# Recombination through dangling bonds with three charge states

**Model and conventions.** An interface carries $N$ identical defects per unit area, which do not interact with one another. Each has one orbital that holds zero, one or two electrons, so its charge is $+q$, $0$ or $-q$, with $q>0$ the elementary charge. Such a defect is called amphoteric. The probabilities of the three states obey $f_++f_0+f_-=1$.

The volume densities of electrons and holes at the interface are $n$ and $p$. Both gases are non-degenerate, have the temperature $T$ and are given the same thermal velocity $v$. A transition changes the defect's charge by one unit. The four captures have constant cross-sections, labelled by the carrier and by the state that captures it:

| Transition | Carrier captured | Rate per defect in the initial state |
|---|---|---|
| $+\to0$ | electron | $v\sigma_n^+n$ |
| $0\to-$ | electron | $v\sigma_n^0n$ |
| $0\to+$ | hole | $v\sigma_p^0p$ |
| $-\to0$ | hole | $v\sigma_p^-p$ |

The recombination rate $U$ counts electron–hole pairs lost per unit area and time. Boltzmann's constant is $k$.

## Problem 1. Equilibrium populations

Adding the first electron to the defect costs the energy $E_1$, and adding the second costs $E_2=E_1+W$, where $W$ is the correlation energy. The neutral state has two spin orientations; the charged states are non-degenerate. Find the population ratios at the Fermi energy $E_F$, and show how $W$ correlates the two electrons.

**Solution.** Take the energy of the empty state as zero. The grand canonical weights of the states $+$, $0$ and $-$ are

$$1,\qquad 2e^{(E_F-E_1)/kT},\qquad e^{(2E_F-E_1-E_2)/kT}.$$

Their quotients give

$$\frac{f_0}{f_+}=2e^{(E_F-E_1)/kT},\qquad \frac{f_-}{f_0}=\frac12e^{(E_F-E_2)/kT}.\tag{1}$$

The Fermi energy cancels from the combination

$$\frac{f_+f_-}{f_0^2}=\frac14e^{-W/kT}.$$

If the two spin orbitals were filled independently, each with probability $\phi$, the populations would be $(1-\phi)^2$, $2\phi(1-\phi)$ and $\phi^2$, and this combination would equal $1/4$. Independent filling therefore corresponds to $W=0$. A positive $W$ lowers the product of the charged populations relative to the square of the neutral one.

## Problem 2. Emission rates

Each capture has a thermal emission as its inverse. Find the four emission rates by detailed balance. In equilibrium

$$n=N_ce^{(E_F-E_c)/kT},\qquad p=N_ve^{(E_v-E_F)/kT},$$

where $E_c$ and $E_v$ are the band edges and $N_c$ and $N_v$ the effective densities of states.

**Solution.** Write the rates of electron emission from the states $0$ and $-$ as $v\sigma_n^+n_1$ and $v\sigma_n^0n_2$. Write those of hole emission from the states $+$ and $0$ as $v\sigma_p^0p_1$ and $v\sigma_p^-p_2$. In equilibrium each process balances its inverse:

$$nf_+=n_1f_0,\qquad pf_0=p_1f_+,\qquad nf_0=n_2f_-,\qquad pf_-=p_2f_0.$$

Inserting (1) removes $E_F$ and leaves

$$n_1=\tfrac12N_ce^{(E_1-E_c)/kT},\qquad p_1=2N_ve^{(E_v-E_1)/kT},$$

$$n_2=2N_ce^{(E_2-E_c)/kT},\qquad p_2=\tfrac12N_ve^{(E_v-E_2)/kT}.\tag{2}$$

The spin factors cancel in the products. With the gap $E_g=E_c-E_v$ and the intrinsic density $n_i$,

$$n_1p_1=n_2p_2=N_cN_ve^{-E_g/kT}=n_i^2.\tag{3}$$

## Problem 3. Steady state with emission

Assume that the emission rates keep their equilibrium values when $n$ and $p$ are driven out of equilibrium. Find the steady populations and the recombination rate.

**Solution.** The positive state is entered from the neutral state by hole capture or electron emission, and is left by electron capture or hole emission. The negative state is entered by electron capture or hole emission, and is left by hole capture or electron emission. Thus

$$\frac{df_+}{dt}=v(\sigma_p^0p+\sigma_n^+n_1)f_0-v(\sigma_n^+n+\sigma_p^0p_1)f_+,$$

$$\frac{df_-}{dt}=v(\sigma_n^0n+\sigma_p^-p_2)f_0-v(\sigma_p^-p+\sigma_n^0n_2)f_-.$$

Both derivatives vanish in the steady state. Hence $f_\pm=r_\pm f_0$ and $f_0=1/(1+r_++r_-)$, with

$$r_+=\frac{\sigma_p^0p+\sigma_n^+n_1}{\sigma_n^+n+\sigma_p^0p_1},\qquad r_-=\frac{\sigma_n^0n+\sigma_p^-p_2}{\sigma_p^-p+\sigma_n^0n_2}.\tag{4}$$

The same two conditions say that, for each pair of states, the net capture of electrons equals the net capture of holes. It is therefore enough to count electrons. For the pair $(+,0)$ the net capture per defect is

$$v\sigma_n^+(nf_+-n_1f_0)=vf_0\,\frac{\sigma_n^+\sigma_p^0\,(np-n_i^2)}{\sigma_n^+n+\sigma_p^0p_1},$$

where the terms in $nn_1$ have cancelled and (3) has been used. For the pair $(0,-)$ it is

$$v\sigma_n^0(nf_0-n_2f_-)=vf_0\,\frac{\sigma_n^0\sigma_p^-\,(np-n_i^2)}{\sigma_p^-p+\sigma_n^0n_2}.$$

Adding the two and multiplying by $N$ gives the rate with emission included:

$$U_{\rm full}=\frac{vN(np-n_i^2)}{1+r_++r_-}\left[\frac{\sigma_n^+\sigma_p^0}{\sigma_n^+n+\sigma_p^0p_1}+\frac{\sigma_n^0\sigma_p^-}{\sigma_p^-p+\sigma_n^0n_2}\right].\tag{5}$$

It vanishes in equilibrium, where $np=n_i^2$. The two channels are coupled through their common factor $f_0$.

## Problem 4. The capture-limited rate

(a) Find $U$ when emission is dropped. (b) Recover the result from the mean duration of a recombination cycle. (c) Bound the error made by dropping emission.

**Solution.** (a) Set $n_1$, $p_1$, $n_2$, $p_2$ and with them $n_i^2$ to zero. The ratios (4) become

$$\rho_+=\frac{p\sigma_p^0}{n\sigma_n^+},\qquad \rho_-=\frac{n\sigma_n^0}{p\sigma_p^-},\tag{6}$$

so that $f_0=1/(1+\rho_++\rho_-)$ and $f_\pm=\rho_\pm f_0$. The bracket in (5), multiplied by $np$, becomes $p\sigma_p^0+n\sigma_n^0$. Therefore

$$\boxed{U=\frac{vN\,(n\sigma_n^0+p\sigma_p^0)}{1+\dfrac{p\sigma_p^0}{n\sigma_n^+}+\dfrac{n\sigma_n^0}{p\sigma_p^-}}}\tag{7}$$

The energies $E_1$ and $E_2$ entered through emission and are absent from (7).

(b) A neutral defect waits the mean time $\tau_0=1/[v(n\sigma_n^0+p\sigma_p^0)]$ for a carrier. With probability $v\sigma_p^0p\,\tau_0$ it becomes positive and then waits $1/(v\sigma_n^+n)$ for an electron. With probability $v\sigma_n^0n\,\tau_0$ it becomes negative and then waits $1/(v\sigma_p^-p)$ for a hole. Either route removes one pair and restores the neutral state. The mean cycle time is

$$\tau=\tau_0+\frac{v\sigma_p^0p\,\tau_0}{v\sigma_n^+n}+\frac{v\sigma_n^0n\,\tau_0}{v\sigma_p^-p}=\tau_0(1+\rho_++\rho_-),$$

and $U=N/\tau$ is (7).

(c) For each transition, divide the emission rate by the rate of the capture that causes the same change of charge:

$$\delta_1=\frac{\sigma_p^0p_1}{\sigma_n^+n},\quad \delta_2=\frac{\sigma_n^+n_1}{\sigma_p^0p},\quad \delta_3=\frac{\sigma_p^-p_2}{\sigma_n^0n},\quad \delta_4=\frac{\sigma_n^0n_2}{\sigma_p^-p}.\tag{8}$$

By (3), $\delta_1\delta_2=n_i^2/(np)$, and (5) takes the form

$$U_{\rm full}=vN\,\frac{(1-\delta_1\delta_2)\left[\dfrac{p\sigma_p^0}{1+\delta_1}+\dfrac{n\sigma_n^0}{1+\delta_4}\right]}{1+\rho_+\dfrac{1+\delta_2}{1+\delta_1}+\rho_-\dfrac{1+\delta_3}{1+\delta_4}}.$$

Let $\delta$ be the largest of the four ratios, and suppose $\delta<1$. Relative to (7), the numerator is multiplied by a factor between $(1-\delta^2)/(1+\delta)=1-\delta$ and $1$. The denominator is multiplied by a factor between $1/(1+\delta)$ and $1+\delta$. Hence

$$\frac{1-\delta}{1+\delta}\le\frac{U_{\rm full}}{U}\le1+\delta.\tag{9}$$

The condition $\delta\ll1$ is thus sufficient for (7) to represent the full rate.

## Problem 5. Limits, and the effect of sharing one orbital

(a) Find the limits of (7) when one carrier dominates. (b) Compare (7) with the rate of two independent sets of defects, again without emission: $N$ donors $(+,0)$ with cross-sections $\sigma_n^+$ and $\sigma_p^0$, and $N$ acceptors $(0,-)$ with cross-sections $\sigma_n^0$ and $\sigma_p^-$.

**Solution.** (a) For $n/p\to\infty$, $\rho_-$ dominates the denominator and $f_-\to1$. For $p/n\to\infty$, $\rho_+$ dominates and $f_+\to1$. The rates are

$$U\to vN\sigma_p^-p\quad(n/p\to\infty),\qquad U\to vN\sigma_n^+n\quad(p/n\to\infty).\tag{10}$$

In both limits the rate is set by capture of the scarce carrier at a charged defect.

(b) Balancing the two captures at a donor gives it the probability $1/(1+\rho_+)$ of being neutral. For an acceptor the probability is $1/(1+\rho_-)$. Counting hole captures at neutral donors and electron captures at neutral acceptors gives

$$U_{\rm ind}=vN\left[\frac{p\sigma_p^0}{1+\rho_+}+\frac{n\sigma_n^0}{1+\rho_-}\right].\tag{11}$$

Subtracting (7) leaves

$$U_{\rm ind}-U=vNf_0\left[\frac{p\sigma_p^0\,\rho_-}{1+\rho_+}+\frac{n\sigma_n^0\,\rho_+}{1+\rho_-}\right]>0.$$

The independent levels recombine faster. An amphoteric defect that is negative cannot take part in the $(+,0)$ cycle, and one that is positive cannot take part in the $(0,-)$ cycle; the two terms of the difference express these two exclusions. For $n/p\to\infty$ the ratio $U_{\rm ind}/U$ tends to $1+\sigma_p^0/\sigma_p^-$.

## Problem 6. High injection

A semiconductor of relative permittivity $\kappa$ fills $z>0$. High injection means here that the dopant and equilibrium carrier densities are dropped against the excess density $\Delta n$, so that both carriers have the density $\Delta n$ in the neutral region. The quasi-Fermi levels are taken as flat across the space-charge layer. The oxide holds a fixed charge $qN_f$ per area at the interface and has no field in its interior. Find the surface recombination velocity $S=U/\Delta n$ and the equation that fixes the band bending.

**Solution.** Let $\psi(z)$ be the electrostatic potential, zero in the neutral region. Put $w=q\psi/kT$ and $u=w(0)$. The Boltzmann factors give $n=\Delta n\,e^u$ and $p=\Delta n\,e^{-u}$ at the interface. With

$$A=\frac{\sigma_p^0}{\sigma_n^+},\qquad B=\frac{\sigma_n^0}{\sigma_p^-},$$

the ratios (6) are $\rho_+=Ae^{-2u}$ and $\rho_-=Be^{2u}$, and (7) gives

$$S(u)=vN\,\frac{\sigma_n^0e^u+\sigma_p^0e^{-u}}{1+Ae^{-2u}+Be^{2u}}.\tag{12}$$

At flat bands, $u=0$, the velocity is independent of $\Delta n$:

$$S_{\rm fb}=\frac{vN(\sigma_n^0+\sigma_p^0)}{1+A+B}.\tag{13}$$

The space-charge density is $-2q\Delta n\sinh w$, so Poisson's equation reads

$$\frac{d^2w}{dz^2}=\frac{\sinh w}{L^2},\qquad L^2=\frac{\kappa\varepsilon_0kT}{2q^2\Delta n}.$$

Multiply by $dw/dz$ and integrate from the neutral region, where $w$ and its slope vanish. The decaying solution has $dw/dz=-(2/L)\sinh(w/2)$. Integrating the charge density over $z$ with this slope gives the charge per area $-qN_s\sinh(u/2)$, where

$$N_s=4L\,\Delta n=\frac{\sqrt{8\kappa\varepsilon_0kT\,\Delta n}}{q}.$$

The mean charge of a defect is $qZ$, with $Z=f_+-f_-$. The three charges must add to zero:

$$N_f+NZ(u)=N_s\sinh\frac u2,\qquad Z(u)=\frac{Ae^{-2u}-Be^{2u}}{1+Ae^{-2u}+Be^{2u}}.\tag{14}$$

Since $dZ/du=-2f_0^2(\rho_++\rho_-+4\rho_+\rho_-)<0$, the left side falls with $u$. The right side rises from $-\infty$ to $+\infty$, so (14) has one root. The bands are flat when the fixed charge cancels the defect charge, that is, when $N_f$ equals

$$N_{\rm fb}=-N\,\frac{A-B}{1+A+B}.\tag{15}$$

## Problem 7. $P_b$ centres at Si/SiO₂

Represent the $P_b$ centre, the silicon dangling bond at the Si/SiO₂ interface, by the amphoteric defect above. The silicon is undoped, at 300 K, with $\Delta n$ = 10¹⁶ cm⁻³. Use the compiled values $E_g$ = 1.12 eV (Wing 2021) and $\kappa$ = 11.7 (Ioffe Institute). The following parameters are assumed, so the results belong to this model interface.

| Assumed parameter | Value |
|---|---|
| $N$ | 10¹¹ cm⁻² |
| $v$ | 10⁷ cm/s |
| $\sigma_n^0$ | 10⁻¹⁶ cm² |
| $\sigma_p^0$ | 2 × 10⁻¹⁶ cm² |
| $\sigma_n^+$ | 10⁻¹⁵ cm² |
| $\sigma_p^-$ | 2 × 10⁻¹⁵ cm² |
| $E_1-E_v$ | 0.3 eV |
| $E_2-E_v$ | 0.8 eV |
| $N_c$ | 3 × 10¹⁹ cm⁻³ |
| $N_v$ | 2 × 10¹⁹ cm⁻³ |

(a) At flat bands, find the populations, $S$ and $U$, and compare with independent levels. (b) Check the neglect of emission. (c) Find $S$ for $N_f=0$ and for $N_f=\pm N_{\rm ox}$, with an assumed $N_{\rm ox}$ = 3 × 10¹¹ cm⁻². (d) To what density must the centres be passivated to reach $S$ = 10 cm/s with flat bands maintained?

**Solution.** (a) The cross-sections give $A$ = 0.200 and $B$ = 0.0500. At $u=0$ the populations are $f_+$ = 0.160, $f_0$ = 0.800 and $f_-$ = 0.0400. By (15), flat bands require $N_{\rm fb}$ = −1.20 × 10¹⁰ cm⁻². Equation (13) gives

$S_{\rm fb}$ = 240 cm/s, and hence $U$ = 2.40 × 10¹⁸ cm⁻² s⁻¹.

The independent levels of (11) would give 262 cm/s, which is higher by 9.1 %.

(b) From (3) the model has $n_i$ = 9.6 × 10⁹ cm⁻³. The ratio $n_i/\Delta n$ = 9.6 × 10⁻⁷ satisfies the premise of high injection. From (2), the two larger emission densities are $p_1$ = 3.65 × 10¹⁴ cm⁻³ and $n_2$ = 2.53 × 10¹⁴ cm⁻³. At flat bands the largest ratio in (8) is $\delta_1$ = 0.00730, which belongs to hole emission from the positive state. The bound (9) places $U_{\rm full}/U$ between 0.9855 and 1.0073. Direct evaluation of (5) gives 0.9960.

(c) The screening length is $L$ = 28.9 nm, and $N_s$ = 1.16 × 10¹¹ cm⁻². Solve (14) for $u$, then use (6) for the populations and (12) for $S$. The last two rows evaluate (8) and (5) at the same $u$.

| | $N_f=-N_{\rm ox}$ | $N_f=0$ | $N_f=+N_{\rm ox}$ |
|---|---|---|---|
| $u$ | −2.65 | 0.128 | 2.70 |
| $f_+$ | 0.9758 | 0.1270 | 0.0001 |
| $f_0$ | 0.0242 | 0.8201 | 0.0826 |
| $f_-$ | 0 | 0.0530 | 0.9174 |
| $S$ (cm/s) | 69.0 | 238 | 124 |
| $\delta$ | 0.10 | 0.0064 | 0.019 |
| $U_{\rm full}/U$ | 0.9978 | 0.9964 | 0.9986 |

Over the three cases, the largest relative difference between (5) and (7) is 0.36 %. The largest of the ratios $n/N_c$ and $p/N_v$ is 0.0071, in keeping with the premise of non-degenerate carriers.

Without fixed charge, most centres are neutral and $S$ differs from its flat-band value by 1.0 %. Negative fixed charge makes most centres positive, and positive fixed charge makes most of them negative. The limits (10) then give $vN\sigma_n^+e^{u}$ = 70.5 cm/s and $vN\sigma_p^-e^{-u}$ = 134 cm/s respectively, which exceed the tabulated values by 2.2 % and 8.0 %. At this magnitude, fixed charge of either sign lowers $S$ by depleting the carrier that returns the centre to its neutral state.

Solving (14) over a range of $N_f$ and inserting each root in (12) gives the curve of $S$ in the figure, for $\Delta n$ = 10¹⁶ cm⁻³ and $N$ = 10¹¹ cm⁻². The velocity stays near $S_{\rm fb}$ = 240 cm/s across a plateau with two shallow maxima, and falls only when the fixed charge depletes one carrier strongly, which happens sooner for negative charge. The independent levels of (11), evaluated at the same $u$, recombine faster throughout.

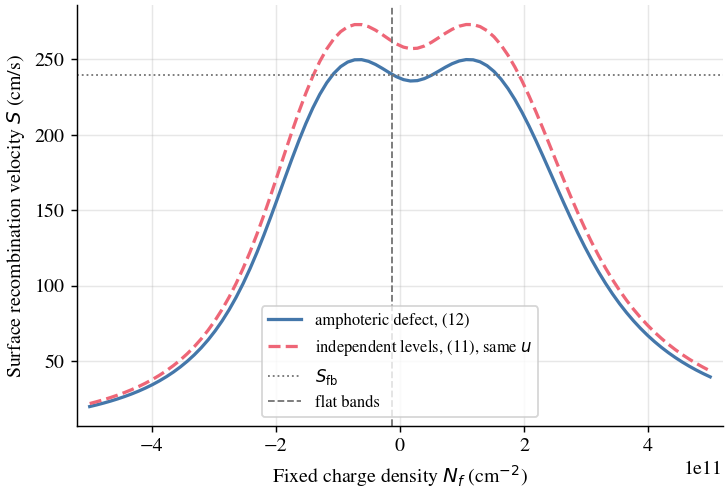

(d) At flat bands the populations do not depend on $N$, so (13) is proportional to $N$. The required density is

$$N^*=\frac{S\,(1+A+B)}{v(\sigma_n^0+\sigma_p^0)}.$$

For $S$ = 10 cm/s this gives $N^*$ = 4.17 × 10⁹ cm⁻², so 95.8 % of the model's $P_b$ centres must be made electrically inactive.